# Core temperature and melting radius of an outer-ring polysilicon rod

## Problem

A long vertical polysilicon rod of circular cross-section stands in the outer ring of a deposition reactor. One side faces the cold steel wall, the opposite side faces the inner rods. An axial current heats the rod.

**Premises of the model.** The rod is solid and in a steady state, and its temperature does not vary along its length. Joule heating has the same power density $g$ at every point of the cross-section. The thermal conductivity follows

$$k(T)=\frac{B}{T}$$

up to the melting temperature $T_m$.

**Coordinates and signs.** The distance from the axis is $r$, the rod radius is $R$, and the angle $\varphi$ is measured from the direction of the wall, so that $\varphi=0$ is the line on the surface nearest to the wall. The coordinate $x=r\cos\varphi$ points towards the wall, and $y=r\sin\varphi$ lies across it. Heat flux counts as positive when it leaves the rod. It is the net flux: heat given off by radiation and to the gas, less the radiation absorbed from the surroundings.

**Flux around the rod.** The net flux is taken as

$$q(\varphi)=\bar q\,(1+\varepsilon\cos\varphi),\qquad 0\le\varepsilon<1 .$$

Here $\bar q$ is the mean over the perimeter. The wall enters the problem through this flux.

**Surface temperature.** $T_s$ denotes the geometric mean over the perimeter,

$$\ln T_s=\frac{1}{2\pi}\int_0^{2\pi}\ln T(R,\varphi)\,d\varphi ,$$

with all temperatures in kelvin. If the surface has one temperature, $T_s$ is that temperature.

**Data.**

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| present radius | $R$ | 8 cm | given |
| planned final radius | $R_2$ | 15 cm | given |
| mean surface temperature | $T_s$ | 1400 K | given |
| flux on the line facing the wall | $q_w$ | 10 W/cm² | given |
| flux on the opposite line | $q_b$ | 6 W/cm² | given |
| permitted peak temperature | $T_{lim}$ | 1650 K | given |
| conductivity constant | $B$ | 320 W/cm | assumed |
| melting temperature | $T_m$ | 1700 K | assumed |

**Find**

1. the mean flux, the power density and the power per length at the present radius;
2. the temperature on the axis and the highest temperature in the cross-section;
3. the radius at which the formula for the axis temperature gives $T_m$, and the radius at which melting begins, if the rod thickens while $T_s$, $q_w$ and $q_b$ are held fixed;
4. the error made by holding the conductivity at its surface value, for a rod with uniform flux;
5. the mean surface temperature that keeps the peak at $T_{lim}$ when the rod has its final radius and the same fluxes.

## Solution: the formulas

The temperature on the axis is

$$T_c=T_s\exp\!\left(\frac{\bar qR}{2B}\right),$$

and this formula gives $T_m$ at the radius

$$R_c=\frac{2B}{\bar q}\ln\frac{T_m}{T_s}.$$

The hottest point lies at a distance $\varepsilon R$ from the axis, on the side turned away from the wall. Its temperature is

$$T_{max}=T_s\exp\!\left[\frac{\bar qR}{2B}\,(1+\varepsilon^2)\right],$$

so melting begins at

$$R_{max}=\frac{R_c}{1+\varepsilon^2}.$$

For uniform flux, $\varepsilon=0$, the hottest point is the axis and the two radii coincide. For $\varepsilon>0$ melting begins before the rod reaches $R_c$, which is then a formal value of the axis formula.

## Proof

**Heat balance.** In a steady state the heat produced in a unit length leaves through its surface. The cosine term of the flux integrates to zero over the perimeter, hence

$$\pi R^2g=2\pi R\,\bar q,\qquad g=\frac{2\bar q}{R}.$$

**A variable that makes the problem linear.** Define

$$\theta=B\ln\frac{T}{T_s},\qquad \nabla\theta=\frac{B}{T}\nabla T=k\nabla T .$$

The heat flux vector is therefore $-\nabla\theta$. The steady heat equation $\nabla\cdot(k\nabla T)=-g$ and the surface condition become

$$\nabla^2\theta=-\frac{2\bar q}{R},\qquad -\left.\frac{\partial\theta}{\partial r}\right|_{r=R}=\bar q\,(1+\varepsilon\cos\varphi).$$

By the definition of $T_s$, the mean of $\theta$ over the perimeter is zero.

**Solution.** These conditions are met by

$$\theta=\frac{\bar qR}{2}\left(1-\frac{r^2}{R^2}\right)-\varepsilon\bar q\,r\cos\varphi .$$

The Laplacian of $r^2$ in two dimensions is 4, so the first term gives $-2\bar q/R$. The second term is linear in $x$ and gives zero. The outward flux at the surface is $\bar q+\varepsilon\bar q\cos\varphi$, as required. At $r=R$ the first term vanishes and the second averages to zero.

The solution is unique. The difference $\delta$ of two solutions satisfies $\nabla^2\delta=0$ and has zero normal derivative at the surface. Green's first identity then gives $\int|\nabla\delta|^2\,dA=0$, so $\delta$ is a constant, and the zero mean over the perimeter makes this constant zero.

**Axis.** At $r=0$ the solution gives $B\ln(T_c/T_s)=\bar qR/2$. This is the stated formula for $T_c$. The asymmetry $\varepsilon$ drops out of it.

**Hottest point.** Completing the square in $x$ gives

$$\theta=\frac{\bar qR}{2}(1+\varepsilon^2)-\frac{\bar q}{2R}\left[(x+\varepsilon R)^2+y^2\right].$$

The bracket is the squared distance from the point $x=-\varepsilon R$, $y=0$. This point lies inside the rod because $\varepsilon<1$. The isotherms are circles, or arcs of circles, around it, and $\theta$ is largest there. Since $T$ increases with $\theta$, the formula for $T_{max}$ follows.

**Melting radii.** With $T_s$, $\bar q$ and $\varepsilon$ fixed and $T_m>T_s$, both $T_c$ and $T_{max}$ increase with $R$. Setting each equal to $T_m$ and taking the logarithm gives $R_c$ and $R_{max}$. $\blacksquare$

## Numbers

### 1. Flux and power

The fluxes at $\varphi=0$ and $\varphi=\pi$ are $\bar q(1+\varepsilon)$ and $\bar q(1-\varepsilon)$. Their half-sum is the mean:

$\bar q=(q_w+q_b)/2$ = (10 W/cm² + 6 W/cm²)/2 = 8 W/cm².

Their difference divided by their sum is the asymmetry:

$\varepsilon=(q_w-q_b)/(q_w+q_b)$ = 0.250.

The power density is

$g=2\bar q/R$ = 2 × 8 W/cm² / (8 cm) = 2 W/cm³,

and the power per length is

$2\pi R\bar q$ = 2π × 8 cm × 8 W/cm² = 402 W/cm.

### 2. Temperatures at the present radius

The exponent for the axis is

$\bar qR/(2B)$ = (8 W/cm² × 8 cm) / (2 × 320 W/cm) = 0.100.

The units cancel, as an exponent requires. The axis temperature is

$T_c$ = 1400 K × exp(0.100) = 1547 K.

For the hottest point the exponent is multiplied by $1+\varepsilon^2$ = 1.062:

$T_{max}$ = 1400 K × exp(0.1062) = 1557 K.

This point lies $\varepsilon R$ = 2 cm from the axis, away from the wall.

At the surface $\theta=-\varepsilon\bar qR\cos\varphi$, so

$$T(R,\varphi)=T_s\exp\!\left(-\frac{\varepsilon\bar qR}{B}\cos\varphi\right).$$

The line facing the wall is at 1332 K and the opposite line at 1472 K. The geometric mean of these two values is $T_s$.

**Check by a second heat balance.** The plane $x=0$ divides the rod into a half facing the wall and a half facing away. Each half produces $\pi R\bar q$ per length. The half facing the wall loses

$$\int_{-\pi/2}^{\pi/2}\bar q(1+\varepsilon\cos\varphi)R\,d\varphi=\pi R\bar q+2\varepsilon\bar qR .$$

The excess $2\varepsilon\bar qR$ must be conducted across the plane. The solution gives the flux $-\partial\theta/\partial x=\varepsilon\bar q$ at every point of this plane, whose width is $2R$, and thus the same heat. Its value is 32 W/cm.

### 3. Melting radii at fixed surface temperature and flux

For the axis,

$R_c$ = [2 × 320 W/cm / (8 W/cm²)] × ln(1700 K / 1400 K) = 15.5 cm.

For the hottest point,

$R_{max}$ = 15.5 cm / 1.062 = 14.6 cm.

Melting therefore begins away from the axis, at a radius 0.914 cm smaller than the axis formula gives.

**What is held fixed matters.** Constant $\bar q$ means that $g=2\bar q/R$ falls as the rod thickens, while the power per length rises in proportion to $R$. If $g$ is held fixed instead, then $\bar q=gR/2$ and the axis exponent becomes $gR^2/(4B)$. The axis formula then gives $T_m$ at

$$R_g=2\sqrt{\frac{B}{g}\ln\frac{T_m}{T_s}} .$$

With $g$ kept at 2 W/cm³ and $T_s$ at 1400 K, this radius is 11.1 cm, which is smaller than $R_c$.

### 4. Error of a constant conductivity

Take a rod with uniform flux $\bar q$ and surface temperature $T_s$, and hold its conductivity at $k_s=B/T_s$. The heat produced within radius $r$ crosses the circle of that radius, so

$$-k_s\frac{dT}{dr}=\frac{gr}{2}=\frac{\bar q\,r}{R}.$$

Integration from the axis to the surface gives

$$T_c^{(k_s)}=T_s+\frac{\bar qR}{2k_s}=T_s\left(1+\frac{\bar qR}{2B}\right).$$

Since $e^u>1+u$ for $u>0$, this estimate lies below the result for $k=B/T$. At the present radius it gives 1540 K, which is 7.24 K too low.

The corresponding melting radius is

$$R_c^{(k_s)}=\frac{2B}{\bar q}\left(\frac{T_m}{T_s}-1\right),$$

or 17.1 cm. It exceeds $R_c$ by 1.61 cm. The constant-conductivity estimate thus errs on the unsafe side in both quantities.

The hottest point reaches $T_m$ at the smallest radius, the axis formula follows, and the constant-conductivity estimate comes last; the three curves draw apart as the rod thickens. They show temperature against rod radius with $T_s$ = 1400 K, $q_w$ = 10 W/cm², $q_b$ = 6 W/cm² and $B$ = 320 W/cm held fixed, the constant-conductivity curve being for uniform flux with the same mean $\bar q$. Above $T_m$ the curves are only formal continuations of the formulas.

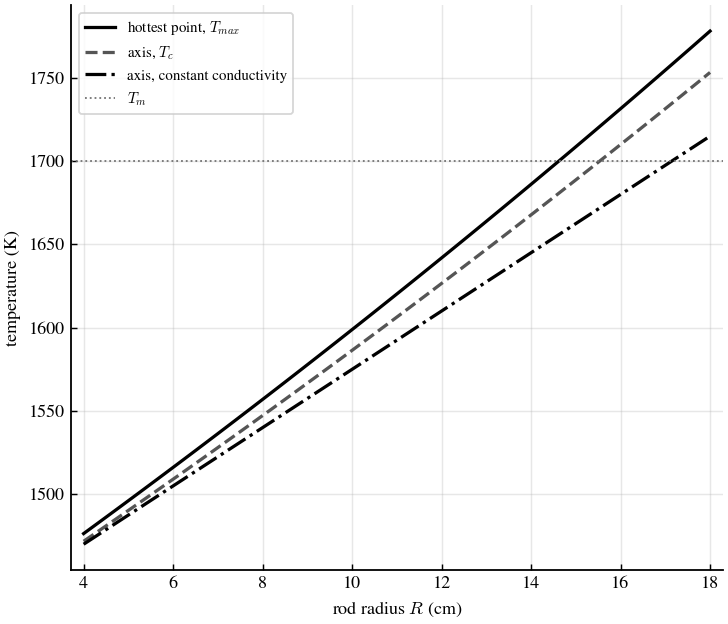

### 5. Surface temperature for the final radius

At $R_2$ = 15 cm and the same fluxes, the axis exponent is

$\bar qR_2/(2B)$ = (8 W/cm² × 15 cm) / (2 × 320 W/cm) = 0.1875.

With $T_s$ left at 1400 K, the axis formula gives 1689 K, below $T_m$. The formula for the hottest point gives 1709 K, above $T_m$. A wholly solid steady state is therefore impossible under these conditions, although the axis formula alone would pass the rod.

Setting $T_{max}=T_{lim}$ and solving for the surface temperature gives

$$T_s'=T_{lim}\exp\!\left[-\frac{\bar qR_2}{2B}(1+\varepsilon^2)\right].$$

Hence

$T_s'$ = 1650 K × exp(−0.1992) = 1352 K.

The mean surface temperature has to be lowered by 48.0 K, with the fluxes kept at their given values. The axis is then at 1631 K and the hottest point at 1650 K.

## Answers for the model rod

| Quantity | Value |
|---|---|
| mean flux $\bar q$ | 8 W/cm² |
| power density $g$ at $R$ = 8 cm | 2 W/cm³ |
| power per length at $R$ = 8 cm | 402 W/cm |
| axis temperature at $R$ = 8 cm | 1547 K |
| highest temperature at $R$ = 8 cm | 1557 K |
| radius at which the axis formula gives $T_m$ | 15.5 cm |
| radius at which melting begins | 14.6 cm |
| axis error of constant conductivity for uniform flux at $R$ = 8 cm | 7.24 K too low |
| mean surface temperature for $R_2$ = 15 cm | 1352 K |